# Suppression of bistability by nonlinear damping

**Statement.** Let a resonator coordinate $x$ obey

$$\ddot x+\Gamma\dot x+\omega_0^2x+\alpha x^3+\eta x^2\dot x=f\cos\omega t ,\qquad \Gamma>0,\ \eta\ge 0,\ \alpha\neq0,\ f>0,$$

where every coefficient is taken per unit mass. To leading order in weak nonlinearity, weak damping, weak drive and small detuning, the primary resonance is free of hysteresis at every drive strength if and only if

$$\boxed{\;\eta\,\omega_0\ \ge\ \sqrt3\,|\alpha|\;}$$

If the inequality fails, hysteresis occurs exactly for $f>f_c$, with

$$f_c^2=\frac{32\,\Gamma^3\omega_0^3\,(9\alpha^2+\eta^2\omega_0^2)}{27\,(\sqrt3|\alpha|-\eta\omega_0)^3}.$$

**Conventions.** The response is $x=\mathrm{Re}(Ae^{i\omega t})$, with amplitude $a=|A|$ and $n=a^2$. The detuning is $\delta=\omega-\omega_0$. The abbreviations are

$$g=\frac{\Gamma}{2},\qquad \kappa=\frac{3\alpha}{8\omega_0},\qquad \nu=\frac{\eta}{8},\qquad p=\frac{f}{2\omega_0}.$$

"Hysteresis" means that slow sweeps in opposite directions lead to different steady amplitudes at the same drive and frequency. Problems 1 to 6 prove the statement, and Problem 7 applies it to a model nanotube resonator.

## Problem 1. The slow equation

Let $a_s$ be the amplitude scale of the motion. Assume that $\Gamma/\omega_0$, $|\delta|/\omega_0$, $|\alpha|a_s^2/\omega_0^2$, $\eta a_s^2/\omega_0$ and $f/(\omega_0^2a_s)$ are all of first order in a small parameter. Show that to first order

$$\dot A=-(g+\nu|A|^2)A-i(\delta-\kappa|A|^2)A-ip .$$

### Solution

The two real components of $A$ are fixed by requiring both

$$x=\mathrm{Re}(Ae^{i\omega t}),\qquad \dot x=\mathrm{Re}(i\omega Ae^{i\omega t}).$$

Differentiating the first relation and comparing it with the second gives $\mathrm{Re}(\dot Ae^{i\omega t})=0$. Differentiating the second and inserting it in the equation of motion gives

$$\mathrm{Re}(i\omega\dot Ae^{i\omega t})=G,\qquad G=(\omega^2-\omega_0^2)x-\Gamma\dot x-\alpha x^3-\eta x^2\dot x+f\cos\omega t .$$

Since $\dot Ae^{i\omega t}$ is purely imaginary, these two conditions combine to

$$\dot A=-\frac{i}{\omega}\,G\,e^{-i\omega t}.$$

The right side is of first order, so $A$ may be held fixed while $G e^{-i\omega t}$ is averaged over one period. The averages are

$$\langle xe^{-i\omega t}\rangle=\tfrac12A,\qquad \langle\dot xe^{-i\omega t}\rangle=\tfrac{i\omega}{2}A,\qquad \langle x^3e^{-i\omega t}\rangle=\tfrac38|A|^2A,$$

and $\langle\cos(\omega t)\,e^{-i\omega t}\rangle=\tfrac12$. Because $x^2\dot x=\tfrac13\,d(x^3)/dt$, the component of $x^2\dot x$ at frequency $\omega$ is $i\omega/3$ times that of $x^3$:

$$\langle x^2\dot xe^{-i\omega t}\rangle=\tfrac{i\omega}{8}|A|^2A .$$

Therefore

$$\dot A=-i\frac{\omega^2-\omega_0^2}{2\omega}A-\frac{\Gamma}{2}A+\frac{3i\alpha}{8\omega}|A|^2A-\frac{\eta}{8}|A|^2A-\frac{if}{2\omega}.$$

Here $(\omega^2-\omega_0^2)/(2\omega)=\delta-\delta^2/(2\omega)$, which equals $\delta$ to first order. Replacing $\omega$ by $\omega_0$ in the remaining denominators also changes the equation in second order. This gives the slow equation. The cubic force shifts the frequency by $\kappa n$, and the nonlinear damping adds $\nu n$ to the amplitude decay rate.

## Problem 2. The response curve and its slope

Show that the steady states correspond one to one to the positive solutions $n$ of

$$S(n)=p^2,\qquad S(n)=n\left[(g+\nu n)^2+(\delta-\kappa n)^2\right],$$

and that

$$S'(n)=(\delta-2\kappa n)^2+q(n),\qquad q(n)=g^2+4g\nu n+(3\nu^2-\kappa^2)n^2 .$$

### Solution

Setting $\dot A=0$ gives

$$A=\frac{-ip}{g+\nu n+i(\delta-\kappa n)} .$$

Taking the squared modulus yields $S(n)=p^2$. Conversely, each solution $n$ fixes one $A$ through this formula, and that $A$ has $|A|^2=n$.

Expanding $S$ and differentiating gives

$$S'(n)=3(\kappa^2+\nu^2)n^2-4(\kappa\delta-g\nu)n+\delta^2+g^2 .$$

The terms that contain $\delta$ are $\delta^2-4\kappa\delta n=(\delta-2\kappa n)^2-4\kappa^2n^2$. The remaining terms then add up to $q(n)$.

Since $S'$ is quadratic in $n$, the function $S$ has at most two turning points. Hence there are at most three steady states.

## Problem 3. When the steady state is unique

Show that the steady state is unique for every $p>0$ and every $\delta$ if and only if $\eta\omega_0\ge\sqrt3|\alpha|$.

### Solution

The definitions of $\kappa$ and $\nu$ give

$$3\nu^2-\kappa^2=\frac{3\,(\eta^2\omega_0^2-3\alpha^2)}{64\,\omega_0^2}.$$

*Sufficiency.* If $\eta\omega_0\ge\sqrt3|\alpha|$, the coefficient of $n^2$ in $q$ is nonnegative. Then $q(n)\ge g^2>0$ for $n\ge0$, and $S'(n)>0$ for every $\delta$. The function $S$ rises strictly from $S(0)=0$ to infinity, so it takes each value $p^2$ once.

*Necessity.* If $\eta\omega_0<\sqrt3|\alpha|$, then $q(n)<0$ for sufficiently large $n$. Choose such an $n=n_1$ and set $\delta=2\kappa n_1$. The square in $S'$ vanishes there, so $S'(n_1)=q(n_1)<0$. At this detuning $S$ rises from zero, because $S'(0)=\delta^2+g^2>0$. It then falls through $n_1$ and finally rises to infinity. A value $p^2$ between the local minimum and the local maximum is reached three times.

The equality case belongs to the unique regime because $\Gamma>0$ keeps $q$ positive.

## Problem 4. Stability and absence of hysteresis

Show that a steady state attracts nearby motion if $S'(n)>0$ and is a saddle if $S'(n)<0$. Show also that a unique steady state attracts every solution of the slow equation.

### Solution

Write $A=X+iY$. The slow equation becomes

$$\dot X=-(g+\nu n)X+(\delta-\kappa n)Y,\qquad \dot Y=-(g+\nu n)Y-(\delta-\kappa n)X-p,$$

with $n=X^2+Y^2$. Its Jacobian matrix $J$ has

$$\mathrm{tr}\,J=-2g-4\nu n<0,\qquad \det J=S'(n).$$

The determinant follows from the derivatives of $\dot A$ with respect to $A$ and $A^*$, treated as independent:

$$\det J=\left|\frac{\partial\dot A}{\partial A}\right|^2-\left|\frac{\partial\dot A}{\partial A^*}\right|^2=(g+2\nu n)^2+(\delta-2\kappa n)^2-(\kappa^2+\nu^2)n^2 ,$$

which is $S'(n)$ in the form of Problem 2. With a negative trace, a positive determinant makes both eigenvalues have negative real parts. A negative determinant gives real eigenvalues of opposite sign.

For the global claim, the slow equation implies $d|A|/dt\le-g|A|+p$ wherever $A\ne0$, so every solution remains bounded. The trace is the divergence of the planar flow. It is negative everywhere, so by Bendixson's criterion there is neither a closed orbit nor a loop that leaves a steady state and returns to it. By the Poincaré–Bendixson theorem, a bounded solution of a planar flow with one steady state and no such orbits tends to that steady state.

Combined with Problem 3, this proves the first part of the statement. For $\eta\omega_0\ge\sqrt3|\alpha|$ each pair $(p,\delta)$ has one globally attracting state, which depends continuously on $p$ and $\delta$. Slow sweeps in opposite directions therefore pass through the same amplitudes.

## Problem 5. The onset of hysteresis below the damping threshold

Let $\kappa>\sqrt3\,\nu$ and $D=\kappa-\sqrt3\,\nu$. Show that hysteresis occurs exactly for $p>p_c$, where

$$p_c^2=(\kappa^2+\nu^2)n_c^3,\qquad n_c=\frac{2g}{\sqrt3\,D},\qquad \delta_c=\frac{g(\sqrt3\kappa+\nu)}{D}.$$

### Solution

**Detunings with turning points.** The quadratic $S'$ has two distinct positive zeros if and only if $\kappa\delta>g\nu$ and

$$4(\kappa\delta-g\nu)^2-3(\kappa^2+\nu^2)(\delta^2+g^2)>0 .$$

The left side factors into

$$\left[(\kappa-\sqrt3\nu)\delta-g(\sqrt3\kappa+\nu)\right]\left[(\kappa+\sqrt3\nu)\delta+g(\sqrt3\kappa-\nu)\right].$$

For $\delta>0$ the second factor is positive, so the condition becomes $\delta>\delta_c$. The requirement $\kappa\delta>g\nu$ then holds as well, because $\kappa\delta_c-g\nu=\sqrt3\,g(\kappa^2+\nu^2)/D>0$.

**The critical point.** At $\delta=\delta_c$ the two zeros merge at

$$n=\frac{2(\kappa\delta_c-g\nu)}{3(\kappa^2+\nu^2)}=n_c .$$

There $S'(n)=3(\kappa^2+\nu^2)(n-n_c)^2$. Integration from $S(0)=0$ gives

$$S(n)=(\kappa^2+\nu^2)\left[(n-n_c)^3+n_c^3\right],$$

and hence $S(n_c)=p_c^2$.

**The bistable window.** For $\delta>\delta_c$ let $n_-<n_+$ be the zeros of $S'$. Three steady states exist when

$$S(n_+)<p^2<S(n_-).$$

At either turning point, $S'=0$ can be written as

$$(\delta-\kappa n)^2-2\kappa n(\delta-\kappa n)+(g+\nu n)(g+3\nu n)=0 .$$

The first term is nonnegative and the last is positive, so $\delta-\kappa n>0$. Since $S'$ vanishes at the turning points, the change of each edge with detuning is

$$\frac{dS(n_\pm)}{d\delta}=\frac{\partial S}{\partial\delta}=2n_\pm(\delta-\kappa n_\pm)>0 .$$

Both edges thus increase strictly from their common value $p_c^2$. They also grow without bound. For large $\delta$ the zeros of $S'$ are proportional to $\delta$, with positive factors $r$ that solve $3(\kappa^2+\nu^2)r^2-4\kappa r+1=0$, and $S(n_\pm)\ge g^2n_\pm$.

**The sweep.** For $p\le p_c$ no detuning gives three states, and the state is unique. For $p>p_c$ there is one detuning $\delta_1$ with $S(n_-)=p^2$ and one detuning $\delta_2>\delta_1$ with $S(n_+)=p^2$. Three states exist for $\delta_1<\delta<\delta_2$. By Problem 4 the outer two are attracting and the middle one is a saddle.

Below $\delta_1$ the single state continues into the large-amplitude branch. Above $\delta_2$ it continues into the small-amplitude branch. An upward sweep therefore keeps the large amplitude until $\delta_2$, while a downward sweep keeps the small amplitude until $\delta_1$. This is hysteresis.

## Problem 6. The threshold in the original parameters

Express the critical amplitude $a_c$ and critical drive $f_c$ through $\Gamma$, $\omega_0$, $\alpha$ and $\eta$, for either sign of $\alpha$.

### Solution

The function $S$ is unchanged when $\delta$ and $\kappa$ both change sign. A negative $\alpha$ therefore mirrors the response about $\delta=0$ and leaves the critical amplitude and drive the same. Replace $\kappa$ by $|\kappa|$ and use

$$D=\frac{\sqrt3\,(\sqrt3|\alpha|-\eta\omega_0)}{8\omega_0}.$$

With $g=\Gamma/2$, Problem 5 gives

$$a_c^2=n_c=\frac{8\,\Gamma\omega_0}{3(\sqrt3|\alpha|-\eta\omega_0)} .$$

Next, $f_c^2=4\omega_0^2p_c^2$ and $\kappa^2+\nu^2=(9\alpha^2+\eta^2\omega_0^2)/(64\omega_0^2)$, so

$$f_c^2=\frac{9\alpha^2+\eta^2\omega_0^2}{16}\,a_c^6 .$$

Inserting $a_c$ gives the formula in the statement. As $\eta\omega_0$ approaches $\sqrt3|\alpha|$ from below at fixed $\Gamma$, both $a_c$ and $f_c$ diverge. The hysteresis threshold moves to infinite drive in the slow equation.

## Problem 7. A carbon nanotube resonator at low temperature

A model carbon nanotube is suspended above a gate electrode at 0.1 K. One flexural mode is driven. The assumed mode parameters are a frequency $\omega_0/2\pi$ of 200 MHz, a quality factor $Q=\omega_0/\Gamma$ of 1000, an effective mass of 10⁻²⁰ kg and a cubic coefficient $\alpha$ of 2 × 10³³ m$^{-2}$ s$^{-2}$. Two variants have assumed nonlinear damping coefficients:

- variant A: $\eta$ of 10²⁴ m$^{-2}$ s$^{-1}$;
- variant B: $\eta$ of 4 × 10²⁴ m$^{-2}$ s$^{-1}$.

Decide which variant can be hysteretic. Compare their steady amplitudes at one common force and detuning, and compare the thermal displacement with the separation of any two stable amplitudes.

### Solution

**Criterion.** The damping coefficient needed to suppress bistability is

$$\eta_c=\frac{\sqrt3\,\alpha}{\omega_0},$$

which is 2.76 × 10²⁴ m$^{-2}$ s$^{-1}$ in this model. The ratio $\eta\omega_0/\alpha$ is 0.628 for variant A and 2.51 for variant B, to be compared with $\sqrt3$, which is 1.73. Variant A can be hysteretic. Variant B has one steady state at every drive strength in the slow equation.

The boundary of hysteresis rises with the force amplitude and levels off below $\eta_c$. It follows from the formula for $f_c$, with $\omega_0/2\pi$ fixed at 200 MHz, $Q$ at 1000, the effective mass at 10⁻²⁰ kg and $\alpha$ at 2 × 10³³ m$^{-2}$ s$^{-2}$; hysteresis occurs for values of $\eta$ below the curve. The line of variant A crosses this boundary, while that of variant B stays above it.

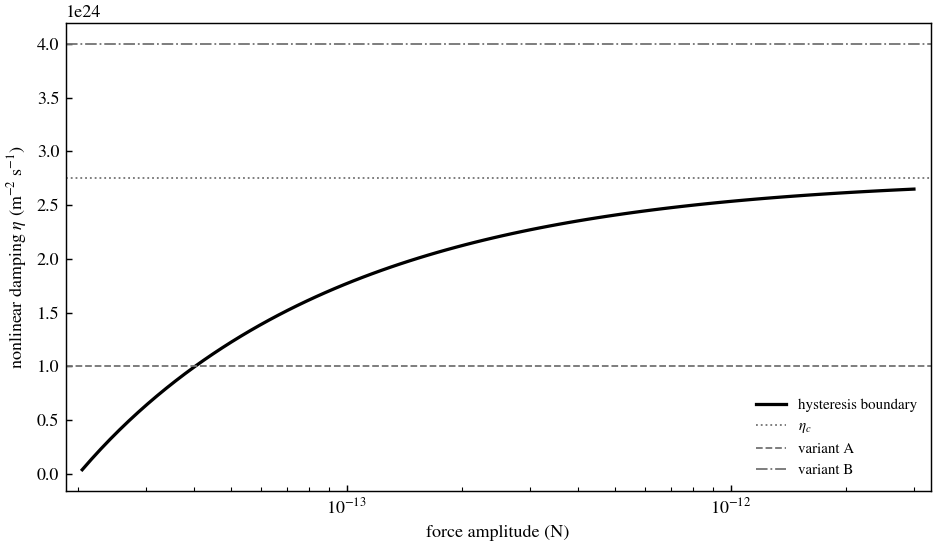

**Onset in variant A.** Problem 6 gives a critical amplitude of 1.38 nm. The critical force amplitude, equal to the effective mass times $f_c$, is 4.04 × 10⁻¹⁴ N.

**A common operating point.** Set the detuning to $2\delta_c$ of variant A, which corresponds to $\delta/2\pi$ of 609 kHz. At this detuning, the turning points of $S$ bound the bistable window of variant A by force amplitudes of 8.39 × 10⁻¹⁴ N and 1.00 × 10⁻¹³ N. Choose the force whose square lies midway between the squares of these bounds, namely 9.24 × 10⁻¹⁴ N. Solving $S(n)=p^2$ for both variants gives:

| Variant | Steady amplitudes $a$ (nm) | Stability |
|---|---|---|
| A | 1.19 | attracting |
| A | 1.99 | saddle |
| A | 2.55 | attracting |
| B | 1.10 | attracting |

At these steady states, each of the five ratios assumed small in Problem 1 is below 1/100 when the steady amplitude is used for $a_s$.

**Thermal displacement.** For the undriven linear mode, treated as a harmonic oscillator with Gibbs-weighted levels, the mean-square displacement is

$$\langle x^2\rangle=\frac{\hbar}{2m\omega_0}\coth\frac{\hbar\omega_0}{2k_BT},$$

where $m$ is the effective mass. Its square root is 9.35 pm. This is less than 1/50 of the separation between the two stable amplitudes of variant A, which is 1.36 nm.

**Result.** At the same force and detuning, variant A has two distinct stable amplitudes and variant B has one. Since $\eta\omega_0>\sqrt3\,\alpha$ in variant B, raising the drive does not create a second stable state within the premises of Problem 1.